# Correction along a configuration coordinate and the missing polarisation relaxation energy

## 1. Conventions

- A point defect changes its charge from $q_1$ to $q_2$. Charges are in units of $e$, and $\Delta q=q_2-q_1$.
- The host is a cubic, isotropic, linear dielectric. $\varepsilon_\infty$ is its relative permittivity with ions clamped, $\varepsilon_0$ the static one with ions relaxed, and $\varepsilon_0>\varepsilon_\infty>0$. The vacuum permittivity is written $\epsilon_{\rm vac}$.
- Abbreviations:
$$K=\frac{e^2}{4\pi\epsilon_{\rm vac}},\qquad \gamma=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_0}.$$
- The supercell is a cube of edge $L$ with one defect and a uniform neutralising background. Its mean electrostatic potential is zero. Potentials are quoted as the energy of a charge $+e$.
- $E_{\rm cor}=E_{\rm isolated}-E_{\rm supercell}$. It is added to the supercell energy.
- $x=0$ is the geometry relaxed for $q_1$, $x=1$ the geometry relaxed for $q_2$. Ions move linearly in $x$ between them. The lattice polarisation at $x$ is then the one that belongs to the charge
$$q_x=q_1+x\,\Delta q .$$

**Madelung constant.** Put unit point charges on the cubic lattice in vacuum, with background. Let $K\phi(\mathbf r)$ be the potential. Define $\alpha$ by
$$\phi(\mathbf r)-\frac1r\;\to\;-\frac{\alpha}{L}\qquad(r\to0).$$
Write $1/k^2=\int_0^\infty e^{-k^2s}\,ds$ in the Fourier forms of $\phi$ and $1/r$, and put $s=L^2t/4\pi$. With $\vartheta(t)=\sum_{n=-\infty}^{\infty}e^{-\pi n^2t}$,
$$\alpha=\int_0^\infty\left[t^{-3/2}-\vartheta(t)^3+1\right]dt .$$
For $t<1$ use Poisson's relation $\vartheta(t)=t^{-1/2}\vartheta(1/t)$ and substitute $u=1/t$:
$$\alpha=3-\int_1^\infty\left(1+u^{-1/2}\right)\left[\vartheta(u)^3-1\right]du .$$
The value is $\alpha=$ 2.8373.

## 2. Result

$$\boxed{E_{\rm cor}(q,x)=\frac{K\alpha}{2L}\left[\frac{q^2}{\varepsilon_0}+(q-q_x)^2\gamma\right]}$$

The supercell underestimates each of the two Franck–Condon relaxation energies by

$$\boxed{\Lambda=\frac{K\alpha\,\Delta q^2}{2L}\,\gamma}$$

Let state A be charge $q_1$ plus the carrier in its reservoir, and state B charge $q_2$. Let $\Delta E$ be the minimum of A minus the minimum of B, after correction of both minima. If the supercell curves are parabolas with a common relaxation energy $\lambda_r$, then $\lambda=\lambda_r+\Lambda$, and the barrier from A to B is

$$\boxed{E_b=\frac{(\Delta E-\lambda)^2}{4\lambda}}$$

At fixed $\Delta E$, the replacement of $\lambda_r$ by $\lambda$ shifts it by

$$\delta E_b=\frac{\Lambda}{4}\left(1-\frac{\Delta E^2}{\lambda_r\lambda}\right).$$

## 3. Route A: polarisation modes in reciprocal space

**A1. Energy of one mode.** Give the defect charge a normalised Gaussian shape with Fourier transform $f_k=e^{-k^2\sigma^2/2}$. Let $s_k$ be the bound charge of the displaced ions at wavevector $\mathbf k$. The electrons follow, so they divide the Coulomb interaction by $\varepsilon_\infty$. The ions also have a harmonic restoring energy. With $V_k=4\pi K/k^2$,
$$w_k(q,s_k)=\frac{V_k}{2\varepsilon_\infty}(qf_k+s_k)^2+\frac{\kappa_k}{2}s_k^2 .$$

**A2. Stiffness.** Minimise over $s_k$:
$$s_k^*=-qf_k\,\frac{V_k/\varepsilon_\infty}{V_k/\varepsilon_\infty+\kappa_k},\qquad
w_k^*=\frac{q^2f_k^2}{2}\,\frac{1}{\varepsilon_\infty/V_k+1/\kappa_k}.$$
With relaxed ions the energy must be $V_kq^2f_k^2/2\varepsilon_0$. Hence
$$\kappa_k=\frac{V_k}{\varepsilon_0-\varepsilon_\infty},\qquad s_k^*=-\left(1-\frac{\varepsilon_\infty}{\varepsilon_0}\right)qf_k .$$

**A3. Energy on the path.** At $x$ the ions carry
$$s_k=-\left(1-\frac{\varepsilon_\infty}{\varepsilon_0}\right)q_xf_k .$$
The energy is quadratic in $s_k$, so
$$w_k=w_k^*+\frac12\left(\frac{V_k}{\varepsilon_\infty}+\kappa_k\right)(s_k-s_k^*)^2 .$$
The two factors are
$$\frac{V_k}{\varepsilon_\infty}+\kappa_k=\frac{V_k\,\varepsilon_0}{\varepsilon_\infty(\varepsilon_0-\varepsilon_\infty)},\qquad
s_k-s_k^*=\frac{\varepsilon_0-\varepsilon_\infty}{\varepsilon_0}\,(q-q_x)f_k .$$
Their product gives
$$w_k=\frac{V_kf_k^2}{2}\left[\frac{q^2}{\varepsilon_0}+(q-q_x)^2\gamma\right].$$
The bracket does not depend on $\mathbf k$.

**A4. Isolated defect minus supercell.** The isolated defect has a continuum of modes. The supercell has the reciprocal lattice vectors $\mathbf G\neq0$. Short-range energies are the same in both and cancel. Therefore
$$E_{\rm cor}=\frac K2\,D\left[\frac{q^2}{\varepsilon_0}+(q-q_x)^2\gamma\right],$$
$$D=\int\frac{d^3k}{(2\pi)^3}\frac{4\pi f_k^2}{k^2}-\frac1{L^3}\sum_{\mathbf G\ne0}\frac{4\pi f_G^2}{G^2}.$$
The factor $f_k^2=e^{-k^2\sigma^2}$ moves the lower limit of the $t$ integral of Section 1 from 0 to $\tau=4\pi\sigma^2/L^2$:
$$LD=\int_\tau^\infty\left[t^{-3/2}-\vartheta(t)^3+1\right]dt=\alpha-\tau+\rho(\tau),$$
$$\rho(\tau)=\int_0^\tau t^{-3/2}\left[\vartheta(1/t)^3-1\right]dt .$$
Both $\tau$ and $\rho$ vanish for $\sigma/L\to0$. In this limit $D=\alpha/L$, which is the first boxed formula.

**A5. Relaxation energies.** Insert $q_x$ for the two charge states:
$$E_{\rm cor}(q_1,x)=\frac{K\alpha q_1^2}{2L\varepsilon_0}+\Lambda x^2,\qquad
E_{\rm cor}(q_2,x)=\frac{K\alpha q_2^2}{2L\varepsilon_0}+\Lambda(1-x)^2 .$$
The relaxation energy of $q_2$ is its energy at $x=0$ minus that at $x=1$. The relaxation energy of $q_1$ is its energy at $x=1$ minus that at $x=0$. Both gain $\Lambda$. Since $\alpha>0$ and $\gamma>0$, the supercell values are too small. In terms of modes, $\Lambda$ is the polarisation relaxation energy of the continuum minus that of the discrete set.

**A6. Barrier.** The supercell curves are $\Delta E_r+\lambda_rx^2$ for A and $\lambda_r(1-x)^2$ for B. Add the corrections of A5 and measure energy from the corrected minimum of B:
$$E_A=\Delta E+\lambda x^2,\qquad E_B=\lambda(1-x)^2,$$
$$\Delta E=\Delta E_r+\frac{K\alpha}{2L\varepsilon_0}(q_1^2-q_2^2).$$
The curves cross at $x^*=(\lambda-\Delta E)/2\lambda$. The barrier above the minimum of A is $\lambda x^{*2}$, which is the third boxed formula.

For the shift, expand the barrier as
$$E_b=\frac\lambda4-\frac{\Delta E}2+\frac{\Delta E^2}{4\lambda}.$$
Subtract the same expression with $\lambda_r$:
$$\delta E_b=\frac\Lambda4-\frac{\Delta E^2}{4}\left(\frac1{\lambda_r}-\frac1\lambda\right)=\frac{\Lambda}{4}\left(1-\frac{\Delta E^2}{\lambda_r\lambda}\right).$$

## 4. Route B: reversible charging work

This route uses no mode energies and no restoring constant. It follows the potential at the defect site while charge is brought there.

**B1. Potential difference at the site.** A point charge $q$ in a medium of permittivity $\varepsilon$ has the same near potential $Kq/\varepsilon r$ in both settings. The supercell adds the potential of images and background, $-K\alpha q/\varepsilon L$. The isolated site potential therefore exceeds the supercell one by
$$\Delta\varphi=\frac{K\alpha q}{\varepsilon L}.$$
Raise the charge by $dq$ in all cells together. The work per cell is the site potential times $dq$. The added background is uniform and the mean potential is zero, so the background costs no work. The correction thus grows by $\Delta\varphi\,dq$.

**B2. Slow leg.** Start from charge 0 in the unpolarised lattice, where no monopole correction exists. Charge to $q_x$ so slowly that the ions follow:
$$W_1=\int_0^{q_x}\frac{K\alpha q'}{\varepsilon_0L}\,dq'=\frac{K\alpha q_x^2}{2\varepsilon_0L}.$$

**B3. Fast leg.** Freeze the ions and charge from $q_x$ to $q$. By linearity, the field is that of $q_x$ screened by $\varepsilon_0$ plus that of the added charge screened by $\varepsilon_\infty$:
$$\Delta\varphi(q')=\frac{K\alpha}{L}\left[\frac{q_x}{\varepsilon_0}+\frac{q'-q_x}{\varepsilon_\infty}\right],$$
$$W_2=\int_{q_x}^{q}\Delta\varphi(q')\,dq'=\frac{K\alpha}{2L}\left[\frac{2q_x(q-q_x)}{\varepsilon_0}+\frac{(q-q_x)^2}{\varepsilon_\infty}\right].$$
Add the legs and use $q_x^2+2q_x(q-q_x)=q^2-(q-q_x)^2$:
$$E_{\rm cor}=W_1+W_2=\frac{K\alpha}{2L}\left[\frac{q^2}{\varepsilon_0}+(q-q_x)^2\gamma\right].$$

**B4. Relaxation energy as fast minus slow work.** Go from $q_1$ to $q_2$ with the lattice frozen at $x=0$, or with the lattice following. The two final states have the same charge and differ by the relaxation energy of $q_2$. The correction to it is
$$\frac{K\alpha}{L}\left[\frac{q_1\Delta q}{\varepsilon_0}+\frac{\Delta q^2}{2\varepsilon_\infty}\right]-\frac{K\alpha(q_2^2-q_1^2)}{2L\varepsilon_0}=\Lambda ,$$
because $q_2^2-q_1^2=2q_1\Delta q+\Delta q^2$. Exchange of $q_1$ and $q_2$ gives the relaxation energy of $q_1$. Its correction is the same, since $\Lambda$ is even in $\Delta q$.

**B5. Vertical gap.** Charge from $q_1$ to $q_2$ with the lattice frozen at any $x$. The integral of $\Delta\varphi$ corrects the gap $g=E_B-E_A$ by
$$\int_{q_1}^{q_2}\Delta\varphi(q')\,dq'=\frac{K\alpha(q_2^2-q_1^2)}{2L\varepsilon_0}+\Lambda(1-2x).$$
The supercell gap of two equal parabolas is $\lambda_r(1-2x)-\Delta E_r$. The corrected gap is
$$g(x)=\lambda(1-2x)-\Delta E .$$

**B6. Barrier as work.** Take $|\Delta E|<\lambda_r$. Let the lattice feel a mixture of A and B with weight $\theta$ on B:
$$F(\theta)=\min_x\left[(1-\theta)E_A(x)+\theta E_B(x)\right].$$
By B3, $E_{\rm cor}$ adds $\Lambda x^2$ to A and $\Lambda(1-x)^2$ to B, besides constants. Both curves stay parabolas with relaxation energy $\lambda$, and the minimum lies at $x=\theta$. The derivative of a minimum value with respect to a parameter is the explicit one, so $dF/d\theta=g(\theta)$. At $\theta^*=(\lambda-\Delta E)/2\lambda$ the gap vanishes, and $F(\theta^*)$ is the crossing energy. The barrier is the work done up to there:
$$E_b=\int_0^{\theta^*}g(\theta)\,d\theta=\frac{(\Delta E-\lambda)^2}{4\lambda}.$$

The same integral equals $\lambda\theta^*(1-\theta^*)-\theta^*\Delta E$ and is stationary in $\theta^*$. Its derivative with respect to $\lambda$ is therefore
$$\frac{dE_b}{d\lambda}=\theta^*(1-\theta^*)=\frac14\left(1-\frac{\Delta E^2}{\lambda^2}\right).$$
Integration from $\lambda_r$ to $\lambda_r+\Lambda$ gives $\delta E_b$ of Section 2.

## 5. What each route assumes

**Both routes**

- The host is cubic, isotropic and linear, with permittivities independent of wavevector.
- The defect charge is compact compared with $L$ and keeps its place along the path.
- The polarisation at the end points is the dielectric response to $q_1$ and $q_2$. It is linear in the ionic displacements.
- Short-range energies agree in supercell and isolated defect at equal $x$. Potentials are aligned to the same bulk reference.
- For the barrier, the supercell curves are parabolas of equal $\lambda_r$. The energy of the carrier in its reservoir needs no size correction.
- The value of $\alpha$ comes from the same lattice potential.

**Route A alone**

- The ionic energy is a sum of independent harmonic modes, each coupled linearly to the defect charge.
- The stiffness of each mode is fixed by the two permittivities.
- The defect charge is a Gaussian, and its width goes to zero at the end.

**Route B alone**

- Charge can be varied continuously, and the work is the integral of the site potential.
- There are two separate time scales: ions follow fully on the slow leg and stay fixed on the fast leg.
- Fields of successive charges superpose.
- The barrier is obtained for $|\Delta E|<\lambda_r$, so that the weight $\theta$ stays between 0 and 1. The crossing in A6 needs $\lambda>0$ and no such bound.

## 6. Numbers for a trap in a model gate oxide

A trap of charge $+2$ captures an electron and becomes $+1$. Assumed parameters of the model:

- cell edge $L=$ 1.2 nm,
- permittivities $\varepsilon_\infty=$ 4 and $\varepsilon_0=$ 20,
- supercell relaxation energy $\lambda_r=$ 1.0 eV for both charge states,
- supercell energy difference $\Delta E_r=$ 0.2 eV.

The prefactor $K\alpha/2L$ is 1.70 eV. The corrections along the path are:

| $x$ | $q_x$ | $E_{\rm cor}(+2,x)$ in eV | $E_{\rm cor}(+1,x)$ in eV |
|---|---|---|---|
| 0 | 2 | 0.340 | 0.426 |
| 1/2 | 3/2 | 0.426 | 0.170 |
| 1 | 1 | 0.681 | 0.0851 |

In each column, the difference between the first and last rows has the magnitude $\Lambda=$ 0.340 eV. The corrected relaxation energy is $\lambda=$ 1.34 eV.

The end-point terms change the energy difference to $\Delta E=$ 0.455 eV. The barrier then follows in two stages:

- with end points corrected but $\lambda_r$ kept: 0.0742 eV,
- with $\lambda$ in place of $\lambda_r$: 0.146 eV.

The missing polarisation relaxation energy raises the barrier by 0.0720 eV, because here $\Delta E^2<\lambda_r\lambda$. At 300 K the Boltzmann factor $e^{-E_b/k_BT}$ is multiplied by 0.062.

How does the missing relaxation energy move the crossing that sets the barrier? The plot shows $E_A$ and $E_B$ along the path for $L=$ 1.2 nm, once with $\lambda_r=$ 1.0 eV and once with $\lambda=$ 1.34 eV, both at the corrected $\Delta E=$ 0.455 eV. With $\lambda$ the minima stay in place but both parabolas are steeper, so they cross at a higher energy and farther from the minimum of A.

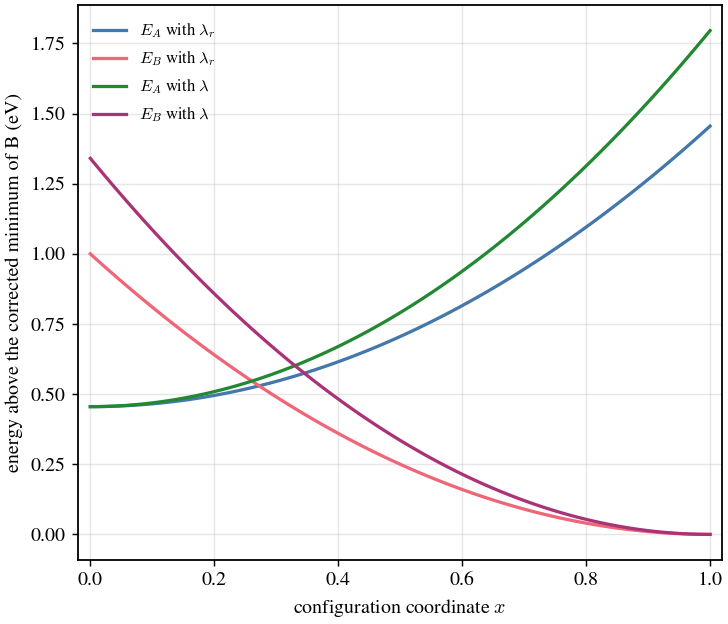

At fixed $\varepsilon_\infty$, $\varepsilon_0$ and $\Delta q$, $\Lambda$ scales as $1/L$: a cell of twice the edge misses half as much relaxation energy.